\section*{The VV10 kernel: uniform-gas constant and damping length}

\subsection*{1. Premises and conventions}

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$: lengths are in bohr, energies in hartree. The total electron density is $n(\mathbf r)$, and $N=\int n\,d^3r$. A prime marks a local quantity taken at $\mathbf r'$, and $R=|\mathbf r-\mathbf r'|$. Integrals run over the region where $n>0$, and $n$ is differentiable there.

\paragraph{P1. Functional.} The exchange-correlation energy is a semilocal part $E_0$ plus a nonlocal correlation term,
\begin{equation}
E_{\rm nl}=\beta N+\frac12\iint n(\mathbf r)\,\Phi(\mathbf r,\mathbf r')\,n(\mathbf r')\,d^3r\,d^3r' .
\label{eq:Enl}
\end{equation}
The factor $1/2$ counts each pair once. The constant $\beta$ is an energy per electron, to be fixed below.

\paragraph{P2. Kernel.} The VV10 (Vydrov--Van Voorhis) kernel is defined by
\begin{equation}
\Phi=-\frac{3}{2\,g\,g'\,(g+g')},\qquad
g=\omega_0R^2+\kappa,\qquad g'=\omega_0'R^2+\kappa' .
\label{eq:kernel}
\end{equation}

\paragraph{P3. Local quantities.} The plasma frequency, the Fermi wave number and the Fermi velocity are those of a spin-unpolarized gas of the local density,
\begin{equation}
\omega_p^2=4\pi n,\qquad v_F=k_F=(3\pi^2n)^{1/3}.
\label{eq:gas}
\end{equation}
From them and from the density gradient one builds
\begin{equation}
\omega_0^2=\omega_g^2+\frac{\omega_p^2}{3},\qquad
\omega_g^2=C\left|\frac{\nabla n}{n}\right|^4,\qquad
\kappa=b\,\frac{v_F^2}{\omega_p}.
\label{eq:local}
\end{equation}
The parameters $b>0$ and $C\ge0$ are constants. Whenever $b$ is varied, $C$ and the density are held fixed.

\paragraph{P4. Uniform-gas condition.} The part $E_0$ is taken to give the exchange-correlation energy of the uniform gas by itself. Hence $E_{\rm nl}$ is required to vanish for the uniform gas at every density.

\medskip
By P2 and P3, $g$ and $g'$ are positive. The kernel is therefore negative, finite at $R=0$, and symmetric under $\mathbf r\leftrightarrow\mathbf r'$. Inserting \eqref{eq:gas} into \eqref{eq:local} gives
\begin{equation}
\kappa=b\,\frac{(3\pi^2n)^{2/3}}{(4\pi n)^{1/2}}
=\frac{3\pi b}{2}\left(\frac{n}{9\pi}\right)^{1/6}.
\label{eq:kappa}
\end{equation}
The two terms of $g$ are equal at a distance $R_d$, which defines the local damping length:
\begin{equation}
R_d^2=\frac{\kappa}{\omega_0},\qquad
g=\omega_0\,(R^2+R_d^2)=\kappa\left(1+\frac{R^2}{R_d^2}\right).
\label{eq:Rd}
\end{equation}

\subsection*{2. Pair energy of the uniform gas}

Write \eqref{eq:Enl} as an integral over electrons,
\begin{equation}
E_{\rm nl}=\int n(\mathbf r)\,[\beta+\epsilon(\mathbf r)]\,d^3r,\qquad
\epsilon(\mathbf r)=\frac12\int\Phi(\mathbf r,\mathbf r')\,n(\mathbf r')\,d^3r' .
\label{eq:eps}
\end{equation}
Here $\epsilon$ is the pair energy per electron. Now let $n$ be constant in all space.

\paragraph{Step 1: the kernel.} The gradient vanishes, so $\omega_g=0$ and $\omega_0=\omega_p/\sqrt3$. Primed and unprimed quantities coincide, so $g'=g$ and $2gg'(g+g')=4g^3$. With $x=R/R_d$,
\begin{equation}
\Phi(R)=-\frac{3}{4\,(\omega_0R^2+\kappa)^3}
=-\frac{3}{4\kappa^3}\,\frac{1}{(1+x^2)^3}.
\label{eq:Phiu}
\end{equation}

\paragraph{Step 2: reduction to one dimension.} The kernel is a function of $R$, so $\epsilon$ is the same at every point. In spherical coordinates about $\mathbf r$,
\begin{equation}
\epsilon=2\pi n\int_0^\infty R^2\,\Phi(R)\,dR
=-\frac{3\pi n}{2}\,\frac{R_d^3}{\kappa^3}\,J(\infty),
\label{eq:radial}
\end{equation}
where
\begin{equation}
J(x)=\int_0^x\frac{t^2\,dt}{(1+t^2)^3}.
\label{eq:Jdef}
\end{equation}
The integrand behaves as $t^2$ at the origin and as $t^{-4}$ at infinity, so $J(\infty)$ is finite.

\paragraph{Step 3: the integral.} Substitute $t=\tan\theta$, with $dt=d\theta/\cos^2\theta$ and $1+t^2=1/\cos^2\theta$:
\begin{equation}
\frac{t^2\,dt}{(1+t^2)^3}=\sin^2\theta\cos^2\theta\,d\theta
=\frac{1-\cos4\theta}{8}\,d\theta .
\end{equation}
The antiderivative is $(\theta-\frac14\sin4\theta)/8$. At the upper limit $\tan\theta=x$, and $\frac14\sin4\theta=\sin\theta\cos\theta\cos2\theta=x(1-x^2)/(1+x^2)^2$. Thus
\begin{equation}
J(x)=\frac18\left[\arctan x-\frac{x\,(1-x^2)}{(1+x^2)^2}\right],\qquad
J(\infty)=\frac{\pi}{16}.
\label{eq:J}
\end{equation}
By \eqref{eq:Rd}, $R_d^3/\kappa^3=(\omega_0\kappa)^{-3/2}$. Equation \eqref{eq:radial} becomes
\begin{equation}
\epsilon=-\frac{3\pi^2n}{32\,(\omega_0\kappa)^{3/2}} .
\label{eq:epsgen}
\end{equation}
The form of $\kappa(n)$ has not been used so far.

\paragraph{Step 4: the density cancels.} The plasma frequency drops out of the product $\omega_0\kappa$:
\begin{equation}
\omega_0\kappa=\frac{\omega_p}{\sqrt3}\;b\,\frac{v_F^2}{\omega_p}
=\frac{b\,v_F^2}{\sqrt3}.
\end{equation}
Raise this to the power $3/2$ and use $v_F^3=3\pi^2n$:
\begin{equation}
(\omega_0\kappa)^{3/2}=3^{-3/4}\,b^{3/2}\cdot3\pi^2n .
\end{equation}
The factor $3\pi^2n$ cancels the numerator of \eqref{eq:epsgen}, leaving
\begin{equation}
\epsilon=-\frac{3^{3/4}}{32\,b^{3/2}},
\label{eq:epsu}
\end{equation}
independent of the density.

\subsection*{3. The constant $\beta$}

By \eqref{eq:eps}, the nonlocal energy per volume of the uniform gas is $n(\beta+\epsilon)$. Premise P4 requires $\beta=-\epsilon$ at every $n$. Since \eqref{eq:epsu} does not contain $n$, one constant meets the requirement:
\begin{equation}
\boxed{\;\beta=\frac{1}{32}\left(\frac{3}{b^2}\right)^{3/4}\;}
\label{eq:beta}
\end{equation}
in hartree per electron. Four consequences follow.

\begin{enumerate}
\item The constant is fixed by $b$. It does not contain $C$, because $\omega_g=0$ in the uniform gas.
\item The energy per volume $n(\beta+\epsilon)$ is zero for all $n$, and so are its derivatives with respect to $n$. The nonlocal term adds nothing to the chemical potential, pressure or bulk modulus of the uniform gas.
\item For any density, the term $\beta N$ adds the constant $\beta$ to the potential $\delta E_{\rm nl}/\delta n$. It cancels in every energy difference taken at fixed electron number.
\item The power of $n$ in \eqref{eq:kappa} is forced by P4. Let $\kappa(n)$ be any positive function. Then \eqref{eq:epsgen} is constant if and only if $\omega_0\kappa\propto n^{2/3}$. With $\omega_0\propto n^{1/2}$ this means $\kappa\propto n^{1/6}$.
\end{enumerate}

\subsection*{4. The damping length}

\paragraph{Step 5: damping factor.} Split \eqref{eq:Phiu} into its large-distance form and a remainder:
\begin{equation}
\Phi(R)=-\frac{3}{4\,\omega_0^3R^6}\,f(R/R_d),\qquad
f(x)=\left(\frac{x^2}{1+x^2}\right)^3 .
\label{eq:damp}
\end{equation}
The factor $f$ rises monotonically from $f(0)=0$ to $f(\infty)=1$. Near the origin $f\simeq x^6$, which removes the $R^{-6}$ divergence. At $R=R_d$ the undamped form $-3/(4\omega_0^3R^6)$ equals the contact value $-3/(4\kappa^3)$, and $f(1)=1/8$. Half of the undamped strength is reached where $x^2/(1+x^2)=2^{-1/3}$, that is, at
\begin{equation}
x_{1/2}=\left(2^{1/3}-1\right)^{-1/2}=1.96.
\label{eq:xhalf}
\end{equation}

\paragraph{Step 6: distribution of the pair energy.} By \eqref{eq:radial} and \eqref{eq:J}, partners closer than $xR_d$ supply the fraction
\begin{equation}
W(x)=\frac{J(x)}{J(\infty)}
=\frac2\pi\left[\arctan x-\frac{x\,(1-x^2)}{(1+x^2)^2}\right]
\label{eq:W}
\end{equation}
of $\epsilon$. At $x=1$ the second term vanishes and $\arctan1=\pi/4$, so $W(1)=1/2$. The damping length is thus the median distance of the pair energy in the uniform gas: half comes from $R<R_d$ and half from $R>R_d$.

\paragraph{Step 7: the Thomas--Fermi wave number.} Apply a weak, slowly varying electrostatic potential $\varphi$ to the gas on its fixed neutralizing background. In Thomas--Fermi theory the sum of the local Fermi energy $E_F=k_F^2/2$ and the potential energy $-\varphi$ is constant. To first order, $\delta n=(dn/dE_F)\,\varphi$. Away from external charges Poisson's equation reads
\begin{equation}
\nabla^2\varphi=4\pi\,\delta n=k_{\rm TF}^2\,\varphi,\qquad
k_{\rm TF}^2=4\pi\,\frac{dn}{dE_F}.
\end{equation}
From $n=k_F^3/(3\pi^2)$ and $dE_F=k_F\,dk_F$ one has $dn/dE_F=k_F/\pi^2$. Also $\omega_p^2=4k_F^3/(3\pi)$ by \eqref{eq:gas}. Therefore
\begin{equation}
k_{\rm TF}^2=\frac{4k_F}{\pi}=\frac{3\,\omega_p^2}{v_F^2}.
\label{eq:kTF}
\end{equation}

\paragraph{Step 8: $R_d$ in terms of $k_{\rm TF}$.} In the uniform gas
\begin{equation}
R_d^2=\frac{\kappa}{\omega_0}
=\frac{b\,v_F^2}{\omega_p}\,\frac{\sqrt3}{\omega_p}
=\sqrt3\,b\,\frac{v_F^2}{\omega_p^2}.
\end{equation}
Equation \eqref{eq:kTF} gives $v_F^2/\omega_p^2=3/k_{\rm TF}^2$, so
\begin{equation}
\boxed{\;R_d^2=\frac{3\sqrt3\;b}{k_{\rm TF}^2}\;}
\label{eq:RdTF}
\end{equation}
The damping length is the screening length $1/k_{\rm TF}$ times the density-independent factor $(3\sqrt3\,b)^{1/2}$. Since $k_{\rm TF}^2\propto n^{1/3}$, it scales as $R_d\propto b^{1/2}n^{-1/6}$.

\paragraph{Step 9: nonzero gradient.} In general $\omega_0=(\omega_p/\sqrt3)\,(1+3\omega_g^2/\omega_p^2)^{1/2}$, while $\kappa$ contains no gradient. With $k_{\rm TF}$ taken at the local density,
\begin{equation}
R_d^2=\frac{3\sqrt3\;b}{k_{\rm TF}^2}
\left(1+\frac{3\,\omega_g^2}{\omega_p^2}\right)^{-1/2}.
\label{eq:Rdgrad}
\end{equation}
Hence \eqref{eq:RdTF} holds at points where $\omega_g=0$ and is an upper bound on $R_d^2$ elsewhere.

\subsection*{5. Dependence of the kernel on $b$}

The density is arbitrary in this section.

\paragraph{Step 10: scaling law.} Write $\kappa=b\kappa_1$, where $\kappa_1$ is free of $b$, as is $\omega_0$. Then
\begin{equation}
g=b\left[\omega_0\left(R/\sqrt b\right)^2+\kappa_1\right],
\end{equation}
and likewise for $g'$. The kernel is homogeneous of degree $-3$ in $(g,g')$. At fixed local values $\omega_0,\omega_0',\kappa_1,\kappa_1'$ it follows that
\begin{equation}
\Phi(R;b)=b^{-3}\,\Phi\!\left(R/\sqrt b\,;1\right).
\label{eq:scaling}
\end{equation}
Raising $b$ stretches the kernel by $b^{1/2}$ and lowers its amplitude by $b^{-3}$. Both $g$ and $g'$ grow with $b$, so $|\Phi|$ decreases for every pair of points.

\paragraph{Step 11: contact value.} At $\mathbf r'=\mathbf r$ one has $g=g'=\kappa$, whatever the gradient. Cubing \eqref{eq:kappa} gives $\kappa^3=\frac98\pi^{5/2}b^3n^{1/2}$, so
\begin{equation}
\boxed{\;\Phi(0)=-\frac{3}{4\kappa^3}=-\frac{2}{3\pi^{5/2}\,b^3\,n^{1/2}}\;}
\label{eq:contact}
\end{equation}
For the uniform gas, let $N_d=\frac{4\pi}{3}nR_d^3$ be the number of electrons within one damping length. Equations \eqref{eq:radial} and \eqref{eq:J} then read
\begin{equation}
\epsilon=\frac{3\pi}{32}\,N_d\,\Phi(0).
\label{eq:product}
\end{equation}
Here $N_d\propto b^{3/2}n^{1/2}$ and $\Phi(0)\propto b^{-3}n^{-1/2}$. Their product is proportional to $b^{-3/2}$ and free of $n$, in agreement with \eqref{eq:epsu}.

\paragraph{Step 12: large distance.} Take $\omega_0R^2$ out of $g$, $\omega_0'R^2$ out of $g'$, and $(\omega_0+\omega_0')R^2$ out of $g+g'$:
\begin{equation}
\Phi=-\frac{3\,D}{2\,\omega_0\omega_0'(\omega_0+\omega_0')\,R^6},
\label{eq:far}
\end{equation}
with
\begin{equation}
\frac1D=\left(1+\frac{R_d^2}{R^2}\right)
\left(1+\frac{R_d'^{\,2}}{R^2}\right)
\left(1+\frac{\bar R^2}{R^2}\right),\qquad
\bar R^2=\frac{\kappa+\kappa'}{\omega_0+\omega_0'} .
\end{equation}
Thus $0<D<1$ for $R>0$. At fixed local values, expansion in $R^{-2}$ gives
\begin{equation}
D=1-\frac{R_d^2+R_d'^{\,2}+\bar R^2}{R^2}+O(R^{-4}).
\label{eq:Dexp}
\end{equation}
Each of the three squared lengths is proportional to $b$. The $R^{-6}$ term of the kernel is free of $b$; the parameter first enters at order $R^{-8}$, linearly and with a repulsive sign. This agrees with \eqref{eq:scaling}, since $b^{-3}(R/\sqrt b)^{-6}=R^{-6}$.

\subsection*{6. The coefficient $C_6$}

Take two rigid fragments $A$ and $B$. Their densities are bounded and confined to bounded regions that do not overlap. Let $L$ be the distance between reference points fixed in the two fragments.

\paragraph{Step 13: interaction energy.} Without overlap, the local quantities in each fragment are those of the isolated fragment. Subtract the energies of the isolated fragments from \eqref{eq:Enl}. The term $\beta N$ and the pairs within one fragment cancel. The mixed pairs occur twice, which removes the factor $1/2$:
\begin{equation}
\Delta E_{\rm nl}(L)=\int_Ad^3r\int_Bd^3r'\;n\,\Phi\,n' .
\label{eq:Eint}
\end{equation}

\paragraph{Step 14: the limit.} For each pair of points in the fragments, $R/L\to1$ and $D\to1$ as $L\to\infty$. To take the limit under the integral, use $\omega_0+\omega_0'\ge2(\omega_0\omega_0')^{1/2}$ and $\omega_0^2\ge4\pi n/3$:
\begin{equation}
\frac{n\,n'}{\omega_0\omega_0'(\omega_0+\omega_0')}
\le\frac12\left(\frac{3}{4\pi}\right)^{3/2}(n\,n')^{1/4}.
\label{eq:bound}
\end{equation}
The right side is integrable over the two regions. Moreover $D<1$, and $L/R\le2$ for all pairs once $L$ is large enough. The dominated convergence theorem applies to $L^6\Delta E_{\rm nl}$ and gives
\begin{equation}
\boxed{\;C_6\equiv-\lim_{L\to\infty}L^6\,\Delta E_{\rm nl}
=\frac32\int_Ad^3r\int_Bd^3r'\,
\frac{n\,n'}{\omega_0\omega_0'(\omega_0+\omega_0')}\;}
\label{eq:C6}
\end{equation}
No $\kappa$ appears. At fixed fragment densities, $C_6$ depends on $C$ through $\omega_0$ and does not depend on $b$.

\subsection*{7. The revised kernel rVV10}

Define $q=\omega_0/\kappa=R_d^{-2}$. The rVV10 functional is \eqref{eq:Enl} with the local quantities of P3 and the kernel
\begin{equation}
\Phi^{\rm r}=-\frac{3}{2\,(\kappa\kappa')^{3/2}\,(qR^2+1)\,(q'R^2+1)\,(qR^2+q'R^2+2)} .
\label{eq:rvv}
\end{equation}

\paragraph{Step 15: comparison with VV10.} The three brackets are $g/\kappa$, $g'/\kappa'$ and $g/\kappa+g'/\kappa'$. Collect the powers of $\kappa$ and $\kappa'$, and use \eqref{eq:kappa}:
\begin{equation}
\Phi^{\rm r}=-\frac{3}{2\,g\,g'\,(\lambda g+g'/\lambda)},\qquad
\lambda=\left(\frac{\kappa'}{\kappa}\right)^{1/2}=\left(\frac{n'}{n}\right)^{1/12}.
\label{eq:lambda}
\end{equation}
Where $n'=n$, $\lambda=1$ and $\Phi^{\rm r}=\Phi$. This covers every pair in the uniform gas and the point $\mathbf r'=\mathbf r$ in any density. So \eqref{eq:beta}, \eqref{eq:RdTF} and \eqref{eq:contact} hold for rVV10 unchanged.

\paragraph{Step 16: scaling and $C_6$.} The ratio $\lambda$ is free of $b$, and \eqref{eq:lambda} is homogeneous of degree $-3$ in $(g,g')$. Hence \eqref{eq:scaling} carries over. Since $\lambda\omega_0+\omega_0'/\lambda\ge2(\omega_0\omega_0')^{1/2}$, the bound used in Step 14 carries over as well, and
\begin{equation}
C_6^{\rm r}=\frac32\int_Ad^3r\int_Bd^3r'\,
\frac{n\,n'}{\omega_0\omega_0'(\lambda\omega_0+\omega_0'/\lambda)} .
\label{eq:C6r}
\end{equation}
This coefficient is also independent of $b$ at fixed densities.

\subsection*{8. The uniform gas cut into layers}

Divide the uniform gas into adjoining slabs of thickness $d$, normal to the $z$ axis. The pair energy $\epsilon$ splits into pairs within one slab and pairs in different slabs.

\paragraph{Step 17: distribution in height.} Let a partner lie at height $z$ above the electron and at lateral distance $\rho$. By \eqref{eq:Phiu} its weight is proportional to $(\rho^2+z^2+R_d^2)^{-3}$. Integration over the plane, with $\rho^2$ as the variable, gives
\begin{equation}
\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+z^2+R_d^2)^3}
=\frac{\pi}{2\,(z^2+R_d^2)^2}.
\end{equation}
The integral of the same weight over all space is $4\pi J(\infty)/R_d^3=\pi^2/(4R_d^3)$. The quotient is the normalized distribution
\begin{equation}
p(z)=\frac2\pi\,\frac{R_d^3}{(z^2+R_d^2)^2}.
\label{eq:pz}
\end{equation}

\paragraph{Step 18: share within one slab.} The electron is uniformly distributed across its slab. A partner at height $z$ lies in the same slab with probability $1-|z|/d$ for $|z|<d$, and with probability zero otherwise. With $X=d/R_d$ and $t=z/R_d$, the share is
\begin{equation}
S=\frac4\pi\int_0^X\left(1-\frac tX\right)\frac{dt}{(1+t^2)^2}.
\end{equation}
The two integrals needed are
\begin{equation}
\int_0^X\frac{dt}{(1+t^2)^2}=\frac12\left[\arctan X+\frac{X}{1+X^2}\right],\qquad
\int_0^X\frac{t\,dt}{(1+t^2)^2}=\frac{X^2}{2\,(1+X^2)} .
\end{equation}
The rational terms cancel in $S$, leaving $S=(2/\pi)\arctan X$.

\paragraph{Step 19: share between slabs.} Use $\epsilon=-\beta$ and $\arctan X+\arctan(1/X)=\pi/2$. Pairs in different slabs contribute, per electron,
\begin{equation}
\epsilon_\times=-\beta\,(1-S)=-\frac{2\beta}{\pi}\arctan\frac{R_d}{d}.
\label{eq:cross}
\end{equation}
The total pair energy is set by $b$; its division is set by $R_d/d$. More than half of it lies between different slabs when $R_d>d$.

\subsection*{9. Illustration: SCAN+rVV10 at the mean valence density of graphite}

Take SCAN as $E_0$, with P4 as a premise, and the kernel \eqref{eq:rvv} with the given value $b=15.7$. The compiled lattice constants of graphite are $a=2.461$~\AA{} (Wikipedia) and $c=6.7076$~\AA{} (Lebedeva 2016).

The model is a uniform gas. Assume a hexagonal cell of two layers with 4 atoms in all, and assume 4 valence electrons per atom, spread evenly over the cell. The results below belong to this model. The cell volume is $V=\frac{\sqrt3}{2}a^2c=35.2$~\AA$^3$, and each layer is a slab of thickness $d=c/2=3.35$~\AA. By Step 15 the uniform-gas formulas apply to rVV10.

\begin{center}
\begin{tabular}{lll}
Quantity & From & Value (atomic units)\\
\hline
$n$ & electrons per cell volume & 0.0674\\
$k_F=v_F$ & \eqref{eq:gas} & 1.26\\
$\omega_p$ & \eqref{eq:gas} & 0.920\\
$\omega_0$ & \eqref{eq:local} & 0.531\\
$\kappa$ & \eqref{eq:kappa} & 27.0\\
$k_{\rm TF}$ & \eqref{eq:kTF} & 1.27\\
$R_d$ & \eqref{eq:RdTF} & 7.13\\
\end{tabular}
\end{center}

\paragraph{Constant.} Equation \eqref{eq:beta} gives $\beta=31.2$~meV per electron, or 125~meV per atom. The contact value \eqref{eq:contact} is $\Phi(0)=-1.03$~meV, and $N_d=102$ electrons lie within one damping length. By \eqref{eq:product}, $\epsilon=-31.2$~meV, which $\beta$ cancels. At one eighth of the density, $\Phi(0)$ becomes $-2.92$~meV and $N_d$ becomes 36.2; the pair energy is again $-31.2$~meV.

\paragraph{Damping.} At the full model density the screening length is $1/k_{\rm TF}=0.418$~\AA. The damping length is 9.03 times as long, $R_d=3.78$~\AA, and exceeds the layer spacing: $R_d/d=1.13$. At $R=d$ the kernel retains the fraction $f=0.086$ of its undamped $R^{-6}$ value. By \eqref{eq:xhalf} it reaches one half of that value at $R=7.40$~\AA, or 2.21 layer spacings.

The distance $R$ is varied in the figure, which shows $|\Phi|$ at the model density $n=0.0674$ for $b=15.7$ and for half and twice that value. Doubling $b$ lowers the contact value by a factor of 8 and stretches the damping length by $\sqrt2$, but all three curves approach the same undamped form $3/(4\omega_0^3R^6)$. The marked lines belong to $b=15.7$: the undamped form crosses the contact value $|\Phi(0)|=1.03$~meV at $R_d=3.78$~\AA.

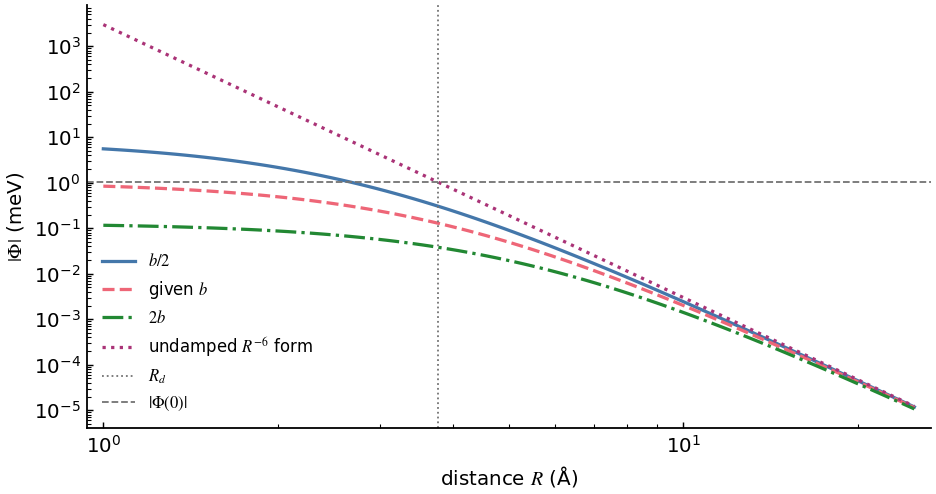

\paragraph{Layers.} Since $R_d>d$, pairs in different layers carry more than half of the pair energy, $1-S=0.538$. Equation \eqref{eq:cross} gives $\epsilon_\times=-16.8$~meV per electron, or $-67.0$~meV per atom. Pairs within a layer give the remaining $-57.6$~meV per atom, and the term $\beta N$ cancels the sum of the two.